\section{In-plane g-factor anisotropy from the Dresselhaus term in an asymmetric well}

An in-plane magnetic field enters the Dresselhaus spin-orbit term of a $[001]$ quantum well through a vector potential that varies along the growth direction. In an asymmetric well this gives the g-tensor of the electrons an off-diagonal element. The derivation below finds this element, the principal axes it selects, and its value in a model of a biased InGaAs/InAlAs well.

\subsection{Premises and conventions}

The axes $x$, $y$, $z$ lie along the cubic directions $[100]$, $[010]$, $[001]$, and $z$ is the growth direction. The electron has charge $-e$ with $e>0$, and $\mu_B=e\hbar/(2m_0)>0$, where $m_0$ is the free-electron mass. SI units are used. The g-tensor is defined by the spin Hamiltonian
\begin{equation}
H_Z=\frac{\mu_B}{2}\sum_{i,j=x,y} g_{ij}\,\sigma_i B_j ,
\label{eq:def}
\end{equation}
in which $\sigma_i$ are the Pauli matrices.

The premises are as follows.
\begin{enumerate}
\item The conduction band is parabolic with a uniform effective mass $m$. The confining potential energy $V(z)$ includes the bias and has a non-degenerate lowest bound state $\chi(z)$, which is real and normalised.
\item The Dresselhaus term has a uniform coefficient $\gamma$ and the form
\begin{equation}
H_D=\gamma\left[\sigma_xK_x(K_y^2-k_z^2)+\sigma_yK_y(k_z^2-K_x^2)+\sigma_zk_z(K_x^2-K_y^2)\right],
\label{eq:HD}
\end{equation}
with products of non-commuting factors made Hermitian by symmetrisation. Here $k_z=-i\,\partial/\partial z$, and $\hbar K_x$, $\hbar K_y$ are the in-plane components of the kinetic momentum.
\item All other spin-dependent terms, evaluated at the bottom of the subband, reduce to $(\mu_B/2)\,g_{xx}(\sigma_xB_x+\sigma_yB_y)$, so that they contribute equally to $g_{xx}$ and $g_{yy}$.
\item The spin splitting is calculated to first order in the magnetic field and to first order in the spin-dependent terms.
\end{enumerate}
Angle brackets denote expectation values in $\chi$, and $\bar z=\langle z\rangle$.

\subsection{The field in the orbital motion}

For $\mathbf B=(B_x,B_y,0)$ take the vector potential
\begin{equation}
\mathbf A=(B_yz,\,-B_xz,\,0).
\end{equation}
Its curl has the components $-\partial_zA_y=B_x$ and $\partial_zA_x=B_y$, and its $z$ component vanishes. For charge $-e$ the kinetic wave vector is $\mathbf k+e\mathbf A/\hbar$, hence
\begin{equation}
K_x=k_x+\frac{eB_y}{\hbar}z,\qquad K_y=k_y-\frac{eB_x}{\hbar}z .
\label{eq:K}
\end{equation}
Since $\mathbf A$ does not depend on $x$ or $y$, the canonical components $k_x$ and $k_y$ are conserved and may be treated as numbers.

The canonical wave vector at the bottom of the subband depends on the choice of origin for $z$. To remove this dependence, define
\begin{equation}
q_x=k_x+\frac{eB_y}{\hbar}\bar z,\qquad
q_y=k_y-\frac{eB_x}{\hbar}\bar z,\qquad
\zeta=z-\bar z .
\label{eq:q}
\end{equation}
Equation~(\ref{eq:K}) then reads
\begin{equation}
K_x=q_x+\frac{eB_y}{\hbar}\zeta,\qquad
K_y=q_y-\frac{eB_x}{\hbar}\zeta .
\label{eq:Kq}
\end{equation}
Because $\langle\zeta\rangle=0$, the numbers $q_x$ and $q_y$ are the expectation values of $K_x$ and $K_y$ in $\chi$.

Inserting Eq.~(\ref{eq:Kq}) into the spin-independent Hamiltonian and expanding the squares gives
\begin{equation}
H_{\rm orb}=\frac{\hbar^2k_z^2}{2m}+V(z)+\frac{\hbar^2q^2}{2m}
+\frac{\hbar e}{m}(q_xB_y-q_yB_x)\zeta+\frac{e^2B^2}{2m}\zeta^2 .
\label{eq:orb}
\end{equation}
The term linear in the field has zero expectation value in $\chi$. To first order in $B$ the subband energy is therefore $E_1+\hbar^2q^2/(2m)$, where $E_1$ is the energy of $\chi$, and its minimum lies at $q_x=q_y=0$. The g-tensor is evaluated at this point.

At $q=0$ the linear term in Eq.~(\ref{eq:orb}) vanishes as an operator. What remains of the field in the orbital Hamiltonian is quadratic in $B$, so $\chi$ itself has no correction of first order in $B$.

\subsection{The field in the Dresselhaus term}

At $q=0$ both $K_x$ and $K_y$ are proportional to the field. The terms of Eq.~(\ref{eq:HD}) can then be sorted by their order in $B$:
\begin{itemize}
\item $\sigma_xK_xK_y^2$ and $\sigma_yK_yK_x^2$ are of third order;
\item $\sigma_zk_z(K_x^2-K_y^2)$ is of second order;
\item $-\sigma_xK_xk_z^2$ and $\sigma_yK_yk_z^2$ are of first order.
\end{itemize}
By the fourth premise, the last pair is kept.

The product of $\zeta$ and $k_z^2$ needs an ordering. Two Hermitian choices are $\frac12(\zeta k_z^2+k_z^2\zeta)$ and $k_z\zeta k_z$. Their difference is
\begin{equation}
\frac12(\zeta k_z^2+k_z^2\zeta)-k_z\zeta k_z=\frac12\,[k_z,[k_z,\zeta]]=0 ,
\label{eq:order}
\end{equation}
because $[k_z,\zeta]=-i$ is a number. The two orderings thus give the same operator, and the symbol $\langle k_z^2z\rangle_s$ will denote $\langle k_zzk_z\rangle$.

The spin doublet at $q=0$ is degenerate in the absence of spin-dependent terms. First-order degenerate perturbation theory consists in taking the expectation value of $H_D$ in $\chi$, which leaves a matrix in spin space:
\begin{align}
\langle H_D\rangle
&=\gamma\left[-\sigma_x\frac{eB_y}{\hbar}\langle k_z\zeta k_z\rangle
-\sigma_y\frac{eB_x}{\hbar}\langle k_z\zeta k_z\rangle\right]\nonumber\\
&=\frac{\gamma e}{\hbar}\,C\,(\sigma_xB_y+\sigma_yB_x).
\label{eq:spinH}
\end{align}
The two minus signs have different origins: the first comes from $-\sigma_xK_xk_z^2$ in the Dresselhaus term, the second from the minus sign in $K_y$. The structural constant is
\begin{equation}
C=-\langle k_z\zeta k_z\rangle=\langle k_z^2\rangle\langle z\rangle-\langle k_z^2z\rangle_s .
\label{eq:C}
\end{equation}

Comparison of Eq.~(\ref{eq:spinH}) with the definition~(\ref{eq:def}) yields
\begin{equation}
g_{xy}=g_{yx}=\frac{2\gamma e}{\hbar\mu_B}
\left(\langle k_z^2\rangle\langle z\rangle-\langle k_z^2z\rangle_s\right)
=\frac{4m_0\gamma}{\hbar^2}\,C ,
\label{eq:gxy}
\end{equation}
where the last form uses $\mu_B=e\hbar/(2m_0)$.

A shift of the origin, $z\to z+a$, adds $a\langle k_z^2\rangle$ to both terms of $C$ and leaves their difference unchanged. The result is therefore independent of the origin. The term $\langle k_z^2\rangle\langle z\rangle$, which secures this, stems from the displacement of the subband minimum in Eq.~(\ref{eq:q}).

\subsection{Principal axes}

Introduce the components along $[110]$ and $[1\bar10]$,
\begin{equation}
\sigma_\pm=\frac{\sigma_x\pm\sigma_y}{\sqrt2},\qquad
B_\pm=\frac{B_x\pm B_y}{\sqrt2},
\end{equation}
with the upper sign for $[110]$. Multiplying out gives
\begin{equation}
\sigma_xB_x+\sigma_yB_y=\sigma_+B_++\sigma_-B_-,\qquad
\sigma_xB_y+\sigma_yB_x=\sigma_+B_+-\sigma_-B_- .
\end{equation}
The sum of the Dresselhaus contribution and the isotropic part from the third premise is then diagonal:
\begin{equation}
H_Z=\frac{\mu_B}{2}\left[(g_{xx}+g_{xy})\sigma_+B_++(g_{xx}-g_{xy})\sigma_-B_-\right].
\label{eq:principal}
\end{equation}
The principal values are
\begin{equation}
g_{[110]}=g_{xx}+g_{xy},\qquad g_{[1\bar10]}=g_{xx}-g_{xy}.
\label{eq:gpm}
\end{equation}

For a field at angle $\varphi$ from $[100]$, $\mathbf B=B(\cos\varphi,\sin\varphi,0)$, the vector multiplying $\boldsymbol\sigma$ in $H_Z$ is $(\mu_BB/2)\,\mathbf G$ with
\begin{equation}
\mathbf G=(g_{xx}\cos\varphi+g_{xy}\sin\varphi,\;g_{xy}\cos\varphi+g_{xx}\sin\varphi,\;0).
\end{equation}
The eigenvalues of $\mathbf G\cdot\boldsymbol\sigma$ are $\pm|\mathbf G|$, so the Zeeman splitting is $\Delta(\varphi)=\mu_BB\,|\mathbf G|$, or
\begin{equation}
\Delta(\varphi)=\mu_BB\sqrt{g_{xx}^2+g_{xy}^2+2g_{xx}g_{xy}\sin2\varphi}.
\label{eq:angle}
\end{equation}
At $\varphi=\pi/4$ and $\varphi=-\pi/4$ the root reduces to the magnitudes of the two values in Eq.~(\ref{eq:gpm}).

\subsection{What kind of asymmetry counts}

For the real function $\chi$, which vanishes at the ends of its domain, one integration by parts gives
\begin{equation}
C=-\int\zeta\left(\frac{d\chi}{dz}\right)^2dz .
\label{eq:Cint}
\end{equation}
If $V$ is symmetric about some plane, the non-degenerate state $\chi$ has definite parity about it. Then $\bar z$ lies on that plane, the integrand is odd, and $C=0$.

A second integration by parts expresses $C$ through the potential. Since $\int\chi\chi'\,dz=\frac12[\chi^2]=0$,
\begin{equation}
\int\zeta\chi'^2\,dz=-\int\zeta\chi\chi''\,dz .
\end{equation}
The Schr\"odinger equation supplies $-\chi''=(2m/\hbar^2)(E_1-V)\chi$. The term with $E_1$ drops out because $\langle\zeta\rangle=0$, and
\begin{equation}
C=\frac{2m}{\hbar^2}\langle\zeta V\rangle
=\frac{2m}{\hbar^2}\left(\langle zV\rangle-\langle z\rangle\langle V\rangle\right).
\label{eq:cov}
\end{equation}
The off-diagonal g-factor thus measures the covariance of position and potential energy.

A uniform bias does not suffice by itself to make $C$ differ from zero. Added to a parabolic potential, it displaces the parabola, which remains symmetric about its new minimum, so $C=0$. In a well with flat bottom and fixed walls the bias does break the symmetry, as the next step shows.

\subsection{A biased well with hard walls}

Model the barriers as hard walls at $z=0$ and $z=L$, where $\chi=0$. Let the electric field have component $\mathcal F$ along $+z$. The potential energy of the electron inside the well is then $V=e\mathcal Fz$, and Eq.~(\ref{eq:cov}) becomes
\begin{equation}
C=\frac{2me\mathcal F}{\hbar^2}\,s^2,\qquad s^2=\langle z^2\rangle-\langle z\rangle^2 .
\label{eq:Chard}
\end{equation}
Together with Eq.~(\ref{eq:gxy}) this gives
\begin{equation}
g_{xy}=\frac{8m_0m\,e\mathcal F\gamma}{\hbar^4}\,s^2 .
\label{eq:ghard}
\end{equation}
No expansion in $\mathcal F$ has been made. Because $s^2>0$, the sign of $g_{xy}$ is that of $\gamma\mathcal F$. Reversing the bias reflects $\chi$ about the centre of the well and leaves $s^2$ unchanged, so $g_{xy}$ changes sign and the two principal values exchange places.

To find $s^2$, set $u=z/L$ and measure energies in units of $\hbar^2/(2mL^2)$. With $\varepsilon$ for the scaled energy, the Schr\"odinger equation is
\begin{equation}
-\frac{d^2\chi}{du^2}+fu\,\chi=\varepsilon\chi,\qquad
f=\frac{2me\mathcal FL^3}{\hbar^2}.
\label{eq:scaled}
\end{equation}
For $f>0$ the substitution $\xi(u)=f^{1/3}u-\varepsilon f^{-2/3}$ turns this into Airy's equation $d^2\chi/d\xi^2=\xi\chi$. The solution that vanishes at $u=0$ is, up to normalisation,
\begin{equation}
\chi\propto{\rm Bi}(\xi_0)\,{\rm Ai}(\xi)-{\rm Ai}(\xi_0)\,{\rm Bi}(\xi),\qquad \xi_0=\xi(0),
\label{eq:airy}
\end{equation}
and the condition at $u=1$, with $\xi_1=\xi(1)$, fixes the energy:
\begin{equation}
{\rm Ai}(\xi_0)\,{\rm Bi}(\xi_1)-{\rm Ai}(\xi_1)\,{\rm Bi}(\xi_0)=0 .
\label{eq:quant}
\end{equation}
Inside the well $0\le fu\le f$, so by the variational principle the lowest level lies between $\pi^2$ and $\pi^2+f$, and the second level is not below $4\pi^2$. For $f<3\pi^2$ the root of Eq.~(\ref{eq:quant}) in the interval from $\pi^2$ to $\pi^2+f$ is therefore unique and belongs to the ground state.

The scaled variance $v=s^2/L^2=\langle u^2\rangle-\langle u\rangle^2$ follows by quadrature. In the limit $\mathcal F\to0$ the state is $\sqrt2\sin\pi u$, and
\begin{equation}
v\to v_0=2\int_0^1\left(u-\frac12\right)^2\sin^2(\pi u)\,du=\frac1{12}-\frac1{2\pi^2}.
\label{eq:v0}
\end{equation}
Replacing $s^2$ in Eq.~(\ref{eq:ghard}) by $v_0L^2$ gives the part of $g_{xy}$ that is linear in the bias.

\subsection{Numerical illustration: a biased InGaAs/InAlAs well}

Consider a model InGaAs layer of width $L=$ 12 nm between InAlAs barriers, which are represented by hard walls. The electric field is $\mathcal F=$ 0.005 V/nm along $+z$. The assumed model parameters are an effective mass of 0.04 $m_0$, a Dresselhaus coefficient $\gamma=$ 30 eV\,\AA$^3$, and a diagonal element $g_{xx}=$ −2.

Equation~(\ref{eq:scaled}) gives $f=$ 9.07, which is below $3\pi^2$. The root of Eq.~(\ref{eq:quant}) is $\varepsilon=$ 14.31, corresponding to an energy of 94.7 meV above the potential energy at $z=0$. The mean position is $\langle z\rangle=$ 5.76 nm, displaced from the centre towards the wall of lower potential energy. The scaled variance is $v=$ 0.03249, smaller than its zero-field value $v_0=$ 0.03267.

With these values Eq.~(\ref{eq:Chard}) gives $C=$ 0.0246 nm$^{-1}$, and Eq.~(\ref{eq:gxy}) gives
\begin{center}
$g_{xy}=$ 0.0387.
\end{center}
The linear-bias formula with $v_0$ would give 0.0389. The principal values of Eq.~(\ref{eq:gpm}) are
\begin{center}
$g_{[110]}=$ −1.961, \qquad $g_{[1\bar10]}=$ −2.039.
\end{center}

In a magnetic field of 5 T the Zeeman splitting is 0.5676 meV for $\mathbf B$ along $[110]$ and 0.5900 meV for $\mathbf B$ along $[1\bar10]$. Since $g_{xx}$ is negative and $g_{xy}$ is positive with the smaller magnitude, the splitting is larger along $[1\bar10]$. The difference equals $2g_{xy}\mu_BB=$ 0.0224 meV. Under the opposite bias the same two splittings occur with the axes exchanged.

Equation~(\ref{eq:angle}) gives the Zeeman splitting for every direction of the in-plane magnetic field, plotted here for $B=$ 5 T, $L=$ 12 nm and an electric field $\mathcal F=$ 0.005 V/nm along $+z$. The splitting has its maximum along $[1\bar10]$ and its minimum along $[110]$, on either side of the constant value that it would have for $g_{xy}=0$.

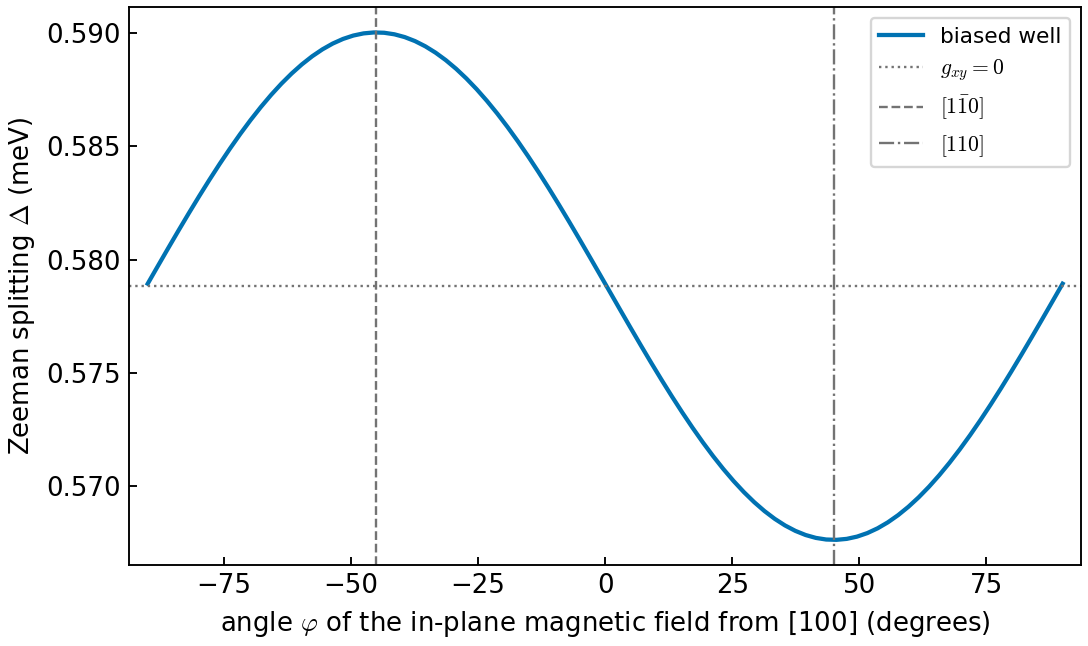

